# Three-term recurrence of the 6j symbol in one argument

## Statement

Angular momenta are in units of $\hbar$, and phases follow Condon and Shortley. The capitals $J$, $J_i$, $L_i$ stand for $j(j+1)$, $j_i(j_i+1)$, $l_i(l_i+1)$. A *triad* is a triple of angular momenta that obeys the triangle inequalities and has an integer sum. Let $(l_1,j_2,l_3)$ and $(l_1,l_2,j_3)$ be triads, and put

$$f(j)=\begin{Bmatrix}j&j_2&j_3\\ l_1&l_2&l_3\end{Bmatrix}.$$

Here $j$ runs in unit steps from $j_{\min}=\max(|j_2-j_3|,|l_2-l_3|)$ to $j_{\max}=\min(j_2+j_3,\,l_2+l_3)$, and $f=0$ outside this range. Throughout the range the **Schulten–Gordon recurrence** holds:

$$j\,E(j+1)\,f(j+1)+F(j)\,f(j)+(j+1)\,E(j)\,f(j-1)=0. \tag{1}$$

Its coefficients are

$$E(j)=g(j;j_2,j_3)\,g(j;l_2,l_3),\qquad g(j;a,b)=\sqrt{[j^2-(a-b)^2]\,[(a+b+1)^2-j^2]},$$

$$F(j)=(2j+1)\left[J(-J+J_2+J_3-2L_1)+L_2(J+J_2-J_3)+L_3(J-J_2+J_3)\right].$$

Together with the conditions

$$\sum_j(2j+1)(2l_1+1)f(j)^2=1,\qquad \operatorname{sgn}f(j_{\max})=(-1)^{j_2+j_3+l_2+l_3}, \tag{2}$$

the recurrence fixes every $f(j)$. Problems 1 to 5 prove these statements, and Problems 6 and 7 apply them to a spin trimer.

## Problem 1. The 6j symbol as an eigenvector

Three mutually commuting angular momenta $\mathbf A,\mathbf B,\mathbf C$ with quantum numbers $j_2,j_3,l_2$ are coupled to a total $l_3$ of fixed projection. Put $\mathbf X=\mathbf A+\mathbf B$ and $\mathbf Y=\mathbf B+\mathbf C$. Show that $\psi_j=\sqrt{2j+1}\,f(j)$ is an eigenvector of a tridiagonal matrix.

**Solution.** The states $|j\rangle=|(j_2j_3)j,l_2;l_3\rangle$ diagonalise $\mathbf X^2$ with eigenvalues $J$. The states $|\chi(l_1)\rangle=|j_2,(j_3l_2)l_1;l_3\rangle$ diagonalise $\mathbf Y^2$ with eigenvalues $L_1$. Both sets are orthonormal bases of the same space. The 6j symbol, which is invariant under permutations of its columns, is defined by their overlap:

$$\langle j|\chi(l_1)\rangle=(-1)^{j_2+j_3+l_2+l_3}\sqrt{(2j+1)(2l_1+1)}\,f(j). \tag{3}$$

The phase does not depend on $j$, so $\psi_j$ is proportional to the components of an eigenvector of

$$\mathbf Y^2=J_3+L_2+2\,\mathbf B\cdot\mathbf C.$$

The operator $\mathbf C$ commutes with $\mathbf X$. The operator $\mathbf B$ is a vector with respect to $\mathbf X$, so by the Wigner–Eckart theorem it changes $j$ by at most one. The matrix of $\mathbf Y^2$ is therefore tridiagonal, and it is real and symmetric because the overlaps (3) are real. With $D(j)=\langle j|\mathbf Y^2|j\rangle$ and $t(j)=\langle j|\mathbf Y^2|j-1\rangle$, the eigenvalue equation reads

$$t(j+1)\,\psi_{j+1}+[D(j)-L_1]\,\psi_j+t(j)\,\psi_{j-1}=0, \tag{4}$$

where terms outside the range of $j$ are absent.

## Problem 2. The diagonal elements

Find $D(j)$.

**Solution.** For fixed $j>0$ the projection theorem replaces $\mathbf B$ by $\mathbf X\,\langle\mathbf X\cdot\mathbf B\rangle/J$. Squaring $\mathbf A=\mathbf X-\mathbf B$ and the total angular momentum $\mathbf X+\mathbf C$ gives

$$\langle\mathbf X\cdot\mathbf B\rangle=\tfrac12(J+J_3-J_2),\qquad \langle\mathbf X\cdot\mathbf C\rangle=\tfrac12(L_3-J-L_2).$$

Hence

$$D(j)=J_3+L_2+\frac{(J+J_3-J_2)(L_3-J-L_2)}{2J}. \tag{5}$$

A vector operator has zero expectation value in a state of zero angular momentum, so $D(0)=J_3+L_2$.

## Problem 3. A 6j symbol with a unit argument

Let $(a,b,j)$ and $(a,b,j-1)$ be triads, and put $r(b)=\sqrt{b(b+1)(2b+1)}$. Show that

$$\begin{Bmatrix}a&b&j\\ 1&j-1&b\end{Bmatrix}=\frac{(-1)^{a+b+j}\,g(j;a,b)}{2\,r(b)\sqrt{j(4j^2-1)}}. \tag{6}$$

**Solution.** Racah's formula states

$$\begin{Bmatrix}a&b&c\\ a'&b'&c'\end{Bmatrix}=\Delta(abc)\,\Delta(ab'c')\,\Delta(a'bc')\,\Delta(a'b'c)\sum_z\frac{(-1)^z(z+1)!}{\prod_{i=1}^4(z-\alpha_i)!\,\prod_{k=1}^3(\beta_k-z)!}, \tag{7}$$

$$\Delta(abc)=\sqrt{\frac{(a+b-c)!\,(a-b+c)!\,(-a+b+c)!}{(a+b+c+1)!}}.$$

The $\alpha_i$ are the sums of the four triads, the $\beta_k$ are the sums of the entries in each pair of columns, and $z$ runs over the integers from $\max\alpha_i$ to $\min\beta_k$.

Put $n=a+b+j$. For the symbol (6) the $\alpha_i$ are $n$, $n-1$, $2b+1$, $2j$, and the $\beta_k$ are $n$, $n+1$, $2b+2j-1$. The sum thus reduces to its term $z=n$,

$$\frac{(-1)^n(n+1)!}{(n-2a-1)!\,(n-2b-1)!\,(n-2j)!}.$$

Multiplying the square of this term by the four $\Delta^2$ and cancelling factorials gives the square of the symbol:

$$\frac{(n-2a)(n-2b)\,(n+1)(n-2j+1)}{4\,b(b+1)(2b+1)\,j(4j^2-1)}.$$

Since $(n-2a)(n-2b)=j^2-(a-b)^2$ and $(n+1)(n-2j+1)=(a+b+1)^2-j^2$, the numerator is $g(j;a,b)^2$. The square root with the sign $(-1)^n$ is (6).

## Problem 4. The off-diagonal elements

Find $t(j)$, including its sign, for $j_{\min}<j\le j_{\max}$.

**Solution.** Define reduced matrix elements of a vector by $\langle jm|V_q|km'\rangle=\langle km';1q|jm\rangle\,\langle j\|V\|k\rangle/\sqrt{2j+1}$. An angular momentum with quantum number $b$ then has the reduced element $r(b)$. Racah's reduction formulas for a scalar product of commuting vectors, and for a vector acting on the second member of a coupled pair, read

$$\langle j|\mathbf B\cdot\mathbf C|k\rangle=(-1)^{k+l_2+l_3}\begin{Bmatrix}l_3&l_2&j\\ 1&k&l_2\end{Bmatrix}r(l_2)\,\langle j\|B\|k\rangle,$$

$$\langle j\|B\|k\rangle=(-1)^{j_2+j_3+j+1}\sqrt{(2j+1)(2k+1)}\begin{Bmatrix}j_2&j_3&j\\ 1&k&j_3\end{Bmatrix}r(j_3).$$

Set $k=j-1$ and insert (6). The factors $r$ cancel. Because $j+j_2+j_3$ and $j+l_2+l_3$ are integers, the phases in each formula combine to $-1$:

$$\langle j\|B\|j-1\rangle=-\frac{g(j;j_2,j_3)}{2\sqrt j},\qquad \langle j|\mathbf B\cdot\mathbf C|j-1\rangle=-\frac{g(j;l_2,l_3)}{2\sqrt{j(4j^2-1)}}\,\langle j\|B\|j-1\rangle.$$

Twice the last element is

$$t(j)=\frac{E(j)}{2j\sqrt{4j^2-1}}. \tag{8}$$

## Problem 5. The recurrence and its starting conditions

Prove (1) and (2), and show that they determine $f$.

**Solution.** For $j>0$ insert $\psi_j=\sqrt{2j+1}\,f(j)$ into (4) and multiply by $2J\sqrt{2j+1}$. By (8), the coefficients of $f(j+1)$ and $f(j-1)$ become

$$2J\sqrt{(2j+1)(2j+3)}\;t(j+1)=j\,E(j+1),\qquad 2J\sqrt{4j^2-1}\;t(j)=(j+1)\,E(j).$$

The coefficient of $f(j)$ is $(2j+1)\,2J\,[D(j)-L_1]$. Collecting the terms of (5) in $L_2$ and $L_3$ gives

$$2J\,[D(j)-L_1]=J(-J+J_2+J_3-2L_1)+L_2(J+J_2-J_3)+L_3(J-J_2+J_3),$$

so this coefficient is $F(j)$. The terms absent from (4) at the ends of the range vanish in (1), where $E(j_{\min})=E(j_{\max}+1)=0$.

The value $j=0$ requires $j_2=j_3$ and $l_2=l_3$, and then all three coefficients of (1) vanish. This completes the proof of (1). At $j=0$, equation (4) supplies the further relation

$$E(1)\,f(1)+2(J_3+L_2-L_1)\,f(0)=0. \tag{9}$$

The sum rule in (2) is the normalisation of the state with components (3). At $j=j_{\max}$ one of the triad sums $j+j_2+j_3$ and $j+l_2+l_3$ equals the column sum $j_2+j_3+l_2+l_3$. Formula (7) then reduces to the term with this value of $z$, whose sign is $(-1)^z$, as stated in (2).

Finally, $E(j)>0$ for $j_{\min}<j\le j_{\max}$. Starting from $f(j_{\max}+1)=0$ and a trial value at $j_{\max}$, equation (1) yields each lower value in turn. Conditions (2) fix the common factor.

## Problem 6. An isosceles trimer of Fe³⁺ spins

Model a trimer of Fe³⁺ ions by three spins $5/2$ with isotropic exchange,

$$H=K_{12}\,\mathbf S_1\cdot\mathbf S_2+K_{23}\,\mathbf S_2\cdot\mathbf S_3+K_{13}\,\mathbf S_1\cdot\mathbf S_3,$$

where positive $K$ is antiferromagnetic. Show that for $K_{12}=K_{13}$ the states of definite total spin $S$ and definite spin $l_1$ of the pair 23 are eigenstates. For $S=5/2$ and $l_1=2$, find the probabilities $w_j$ that the pair 12 has spin $j$.

**Solution.** Take $\mathbf A,\mathbf B,\mathbf C=\mathbf S_1,\mathbf S_2,\mathbf S_3$, so that $j_2=j_3=l_2=5/2$ and $l_3=S$. With $\sigma=\mathbf S_i^2=35/4$, the three scalar products add up to $\tfrac12[S(S+1)-3\sigma]$. Eliminating $\mathbf S_1\cdot\mathbf S_3$ gives

$$H=\tfrac12K_{13}\,[S(S+1)-3\sigma]+\tfrac12u\,(\mathbf X^2-2\sigma)+\tfrac12v\,(\mathbf Y^2-2\sigma), \tag{10}$$

with $u=K_{12}-K_{13}$ and $v=K_{23}-K_{13}$. For $u=0$ the states $|\chi(l_1)\rangle$ diagonalise $H$, and (3) gives $w_j=(2j+1)(2l_1+1)f(j)^2$.

For $S=5/2$ the range is $j=0,\dots,5$, with $E(j)=j^2(36-j^2)$ and $F(j)=(2j+1)J(35-J-2L_1)$. For $L_1=6$, equation (1) divided by $J$ becomes

$$(j+1)[36-(j+1)^2]\,f(j+1)+(2j+1)(23-J)\,f(j)+j(36-j^2)\,f(j-1)=0.$$

Start with the trial value 1 at $j=5$ and use this equation for $j=5,4,\dots,1$. By (2), $f(5)$ is positive and the trial values must be divided by 16.8.

| $j$ | trial value | $f(j)$ | $w_j$ |
|---|---|---|---|
| 5 | 1 | 0.0595 | 0.1949 |
| 4 | 1.40 | 0.0833 | 0.3125 |
| 3 | -1.16 | -0.0690 | 0.1669 |
| 2 | -0.28 | -0.0167 | 0.0069 |
| 1 | 1.84 | 0.1095 | 0.1799 |
| 0 | -2.80 | -0.1667 | 0.1389 |

These values also satisfy (9), which here reads $35f(1)+23f(0)=0$. The spin correlation $\langle\mathbf S_1\cdot\mathbf S_2\rangle=\tfrac12\left(\sum_jw_jJ-2\sigma\right)$ in this state equals -1.50.

## Problem 7. The trimer with three different couplings

Reduce $H$ to tridiagonal blocks and solve the block $S=1/2$ in closed form. Find the lowest and highest level of each block for the assumed model couplings $K_{12}$ = 5 meV, $K_{23}$ = 4.5 meV and $K_{13}$ = 4 meV.

**Solution.** In the basis $|j\rangle$, with $|S-\tfrac52|\le j\le\min(5,S+\tfrac52)$, the operator $\mathbf X^2$ is diagonal and $\mathbf Y^2$ is the matrix of the recurrence (4). Equations (5) and (8) become

$$D(j)=\tfrac12[3\sigma+S(S+1)-J],\qquad t(j)=\frac12\sqrt{\frac{(36-j^2)\,[j^2-(S-\frac52)^2]\,[(S+\frac72)^2-j^2]}{4j^2-1}}.$$

The first formula includes $D(0)=2\sigma$ for $S=5/2$. The diagonal elements of $H$ follow from (10) with $\mathbf X^2\to J$ and $\mathbf Y^2\to D(j)$, and the off-diagonal elements are $\tfrac12v\,t(j)$. The problem of dimension $6^3$ thus splits into tridiagonal blocks of size at most 6. Each eigenvalue of a block belongs to a multiplet of $2S+1$ states.

For $S=1/2$ the basis is $j=2,3$, and

$$\mathbf X^2=\begin{pmatrix}6&0\\0&12\end{pmatrix},\qquad \mathbf Y^2=\frac12\begin{pmatrix}21&3\sqrt3\\3\sqrt3&15\end{pmatrix}.$$

Half the trace of $H$ is $-\tfrac{17}{4}(K_{12}+K_{23}+K_{13})$. Its traceless part has the diagonal elements $\mp\tfrac34(2u-v)$ and the off-diagonal element $\tfrac34\sqrt3\,v$. The two doublets therefore lie at

$$\varepsilon_\pm=-\tfrac{17}{4}(K_{12}+K_{23}+K_{13})\pm\tfrac32\sqrt{u^2-uv+v^2}.$$

Since $u^2-uv+v^2=(u-\tfrac12v)^2+\tfrac34v^2$, they coincide for three equal couplings and are split otherwise.

Diagonalising the blocks with the assumed couplings gives:

| $S$ | values of $j$ | lowest level (meV) | highest level (meV) |
|---|---|---|---|
| 1/2 | 2, 3 | -58.67 | -56.08 |
| 3/2 | 1 to 4 | -54.60 | -46.65 |
| 5/2 | 0 to 5 | -46.38 | -32.37 |
| 7/2 | 1 to 5 | -29.90 | -17.35 |
| 9/2 | 2 to 5 | -8.63 | 1.88 |
| 11/2 | 3 to 5 | 17.47 | 25.28 |
| 13/2 | 4, 5 | 48.46 | 52.79 |
| 15/2 | 5 | 84.38 | 84.38 |

The ground level of the model trimer is the lower $S=1/2$ doublet. The first excited level is the other doublet, higher by $3\sqrt{u^2-uv+v^2}$ = 2.60 meV. The next is the lowest $S=3/2$ quartet, 4.07 meV above the ground level.

The plot below shows the two doublets $\varepsilon_\pm$ and the lowest $S=3/2$ quartet against $K_{12}$, measured from the doublet mean $\bar\varepsilon=-\tfrac{17}{4}(K_{12}+K_{23}+K_{13})$, with $K_{23}$ = 4.5 meV and $K_{13}$ = 4 meV held fixed. The doublets avoid each other and come closest at $u=v/2$, that is at $K_{12}$ = 4.25 meV, where they are 1.30 meV apart. Towards either end of the range the quartet drops below the upper doublet and becomes the first excited level.

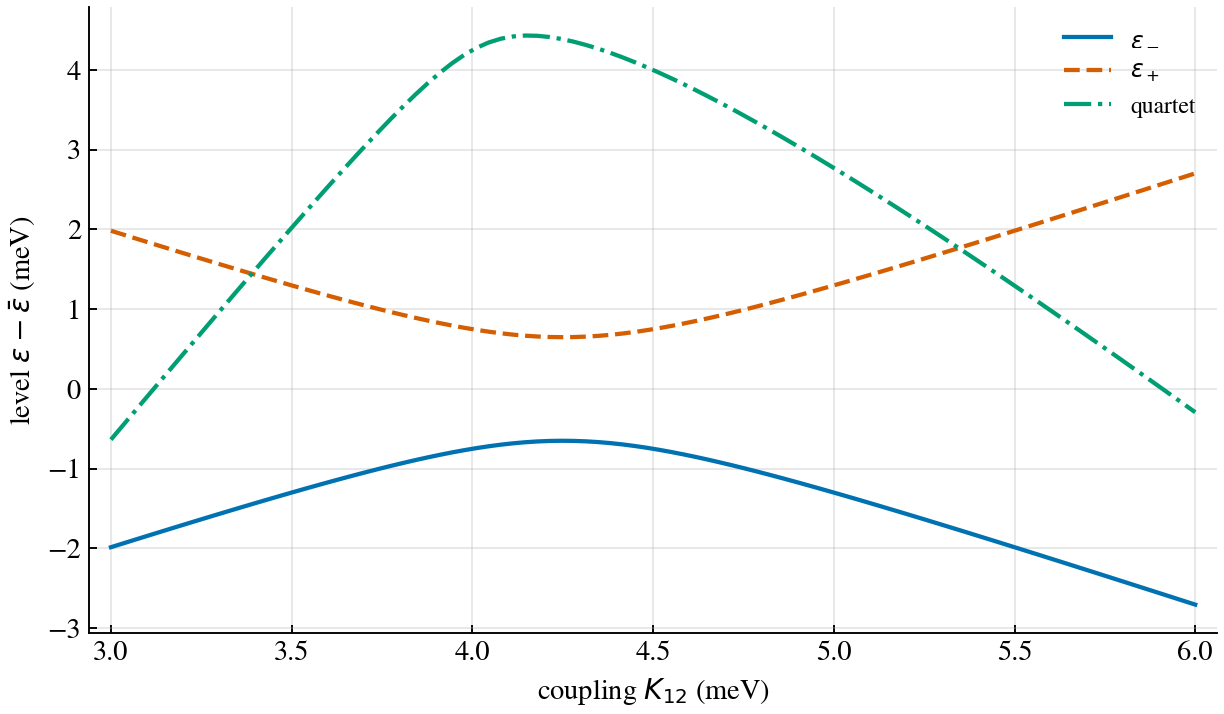

